# Reciprocal-rate law: comments in the margin

**"One-site balance."** A planar polysilicon gate film is etched in an HBr plasma. The model takes Br atoms as the neutral reactant, with flux $\Gamma_n$, and ions of fixed energy, with flux $\Gamma_i$. Fluxes count particles per surface area and time. A fraction $\theta$ of identical sites is brominated. A Br atom sticks with probability $s$ on an empty site and with probability zero on a filled one. An ion removes $Y\theta$ silicon atoms on average, and each takes $\nu$ Br atoms with it. Ions bring no bromine, and silicon leaves by no other path. In the steady state bromine gain equals bromine loss:

$$s\Gamma_n(1-\theta)=\nu Y\Gamma_i\theta ,\qquad \theta=\frac{s\Gamma_n}{s\Gamma_n+\nu Y\Gamma_i}.$$

**"Hence the reciprocals add."** With solid atom density $n$ and etch velocity $v$, the removal rate is $nv=Y\Gamma_i\theta$. Inserting $\theta$ and inverting gives

$$\frac1{nv}=\frac1{Y\Gamma_i}+\frac{\nu}{s\Gamma_n}.$$

**"The regimes cross."** For $\Gamma_n\to\infty$ the rate tends to $Y\Gamma_i$; for $\Gamma_i\to\infty$ it tends to $s\Gamma_n/\nu$. These two limiting rates are equal at

$$\rho\equiv\frac{\Gamma_n}{\Gamma_i}=\frac{\nu Y}{s}.$$

There $\theta=1/2$, so the actual rate is half of either limiting rate.

**"The parameters follow from etch rates."** *Problem.* The following data are made for this exercise and rounded. The ion flux is 10¹⁶ cm⁻² s⁻¹, and the film has an assumed atom density $n$ of 5 × 10²² cm⁻³.

| $\Gamma_n$ (cm⁻² s⁻¹) | $v$ (nm/s) |
|---|---|
| 4 × 10¹⁶ | 0.54 |
| 8 × 10¹⁶ | 0.79 |
| 1.6 × 10¹⁷ | 1.07 |
| 3.2 × 10¹⁷ | 1.28 |

The velocities have independent errors of zero mean and standard deviation $\sigma_v$ = 0.01 nm/s. Fluxes and density are first taken as free of error. Find $Y$, $s/\nu$ and $\rho$, with their standard errors.

**"Plot a straight line."** Multiplying the law by $\Gamma_i$ makes it dimensionless:

$$y=A+Bx,\quad y=\frac{\Gamma_i}{nv},\quad x=\frac{\Gamma_i}{\Gamma_n},\quad A=\frac1Y,\quad B=\frac{\nu}{s}.$$

The line yields the quotient $s/\nu$. It can't separate $s$ from $\nu$, since multiplying both by the same factor leaves every velocity unchanged.

**"Fit it."** Equal errors in $v$ become unequal errors in $y$. To first order $\sigma_{y,j}=y_j\sigma_v/v_j$, so the weight $w_j=1/\sigma_{y,j}^2$ is proportional to $v_j^4$. The fastest datum here carries 31.6 times the weight of the slowest. Define

$$S=\sum w_j,\quad S_x=\sum w_jx_j,\quad S_{xx}=\sum w_jx_j^2,$$
$$S_y=\sum w_jy_j,\quad S_{xy}=\sum w_jx_jy_j,\quad D=SS_{xx}-S_x^2 .$$

Setting the derivatives of $\sum w_j(y_j-A-Bx_j)^2$ with respect to $A$ and $B$ to zero, at fixed weights, gives

$$A=\frac{S_{xx}S_y-S_xS_{xy}}{D},\qquad B=\frac{SS_{xy}-S_xS_y}{D}.$$

The data give $A$ = 1.25 and $B$ = 10.0. Each measured velocity lies within $2\sigma_v$ of the fitted law.

**"Errors carry through."** At fixed weights the fit is linear in the data:

$$\delta A=\sum_j\frac{w_j(S_{xx}-S_xx_j)}{D}\,\delta y_j,\qquad \delta B=\sum_j\frac{w_j(Sx_j-S_x)}{D}\,\delta y_j .$$

The weights also depend on $v_j$, but their changes multiply the residuals. These vanish for data that obey the law, so about such data the weights add nothing at first order. Squaring, averaging and using $\langle\delta y_j^2\rangle=1/w_j$ gives

$$\sigma_A^2=\frac{S_{xx}}D,\qquad \sigma_B^2=\frac SD,\qquad \operatorname{cov}(A,B)=-\frac{S_x}D .$$

The sums are evaluated with the measured velocities. Since $Y=1/A$ and $s/\nu=1/B$, their relative errors are $\sigma_A/A$ and $\sigma_B/B$. For $\rho=B/A$, $\delta\rho/\rho=\delta B/B-\delta A/A$, hence

$$\left(\frac{\sigma_\rho}{\rho}\right)^2=\frac{\sigma_A^2}{A^2}+\frac{\sigma_B^2}{B^2}+\frac{2S_x}{D\,AB}.$$

The last term is positive: the fit errors of $Y$ and $s/\nu$ are anticorrelated, which widens the error of their quotient $\rho$.

**"The answer."**

| Quantity | Value | Standard error |
|---|---|---|
| $Y$ | 0.800 | 0.010 |
| $s/\nu$ | 0.0999 | 0.0024 |
| $\rho$ | 8.01 | 0.28 |

The crossing lies between the lowest and highest flux ratios of the data. These values belong to the model film with its assumed density.

The etch velocity $v$ is plotted against the flux ratio $\Gamma_n/\Gamma_i$, with $\Gamma_i$ fixed at 10¹⁶ cm⁻² s⁻¹ and $n$ at 5 × 10²² cm⁻³. The fitted law follows the neutral limit at low ratios and levels off toward the ion limit at high ones. The two limits cross at $\rho$ = 8.01, where the fitted velocity is half of either, and the data lie on the bend between the regimes.

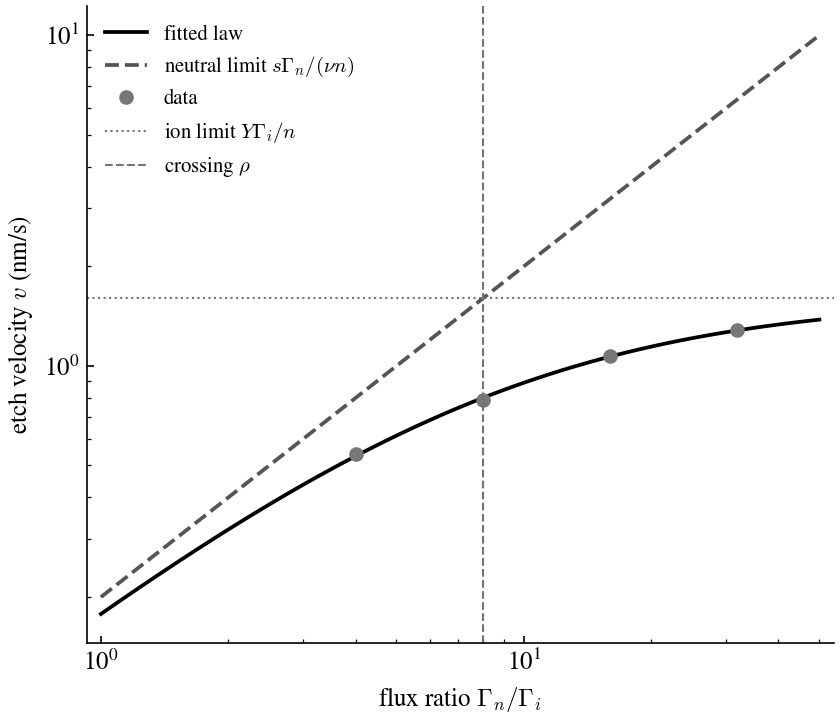

**"Calibration is another matter."** A common scale error moves all points together, and the fit errors above don't contain it. Let the values used for $\Gamma_i$, all $\Gamma_n$ and $n$ be multiplied by $f_i$, $f_n$ and $f_s$. Then $y$ scales as $f_i/f_s$ and $x$ as $f_i/f_n$, so

$$Y\to Y\frac{f_s}{f_i},\qquad \frac s\nu\to\frac s\nu\,\frac{f_s}{f_n},\qquad \rho\to\rho\,\frac{f_n}{f_i}.$$

The assumed density therefore affects both inferred parameters but cancels from the crossing ratio.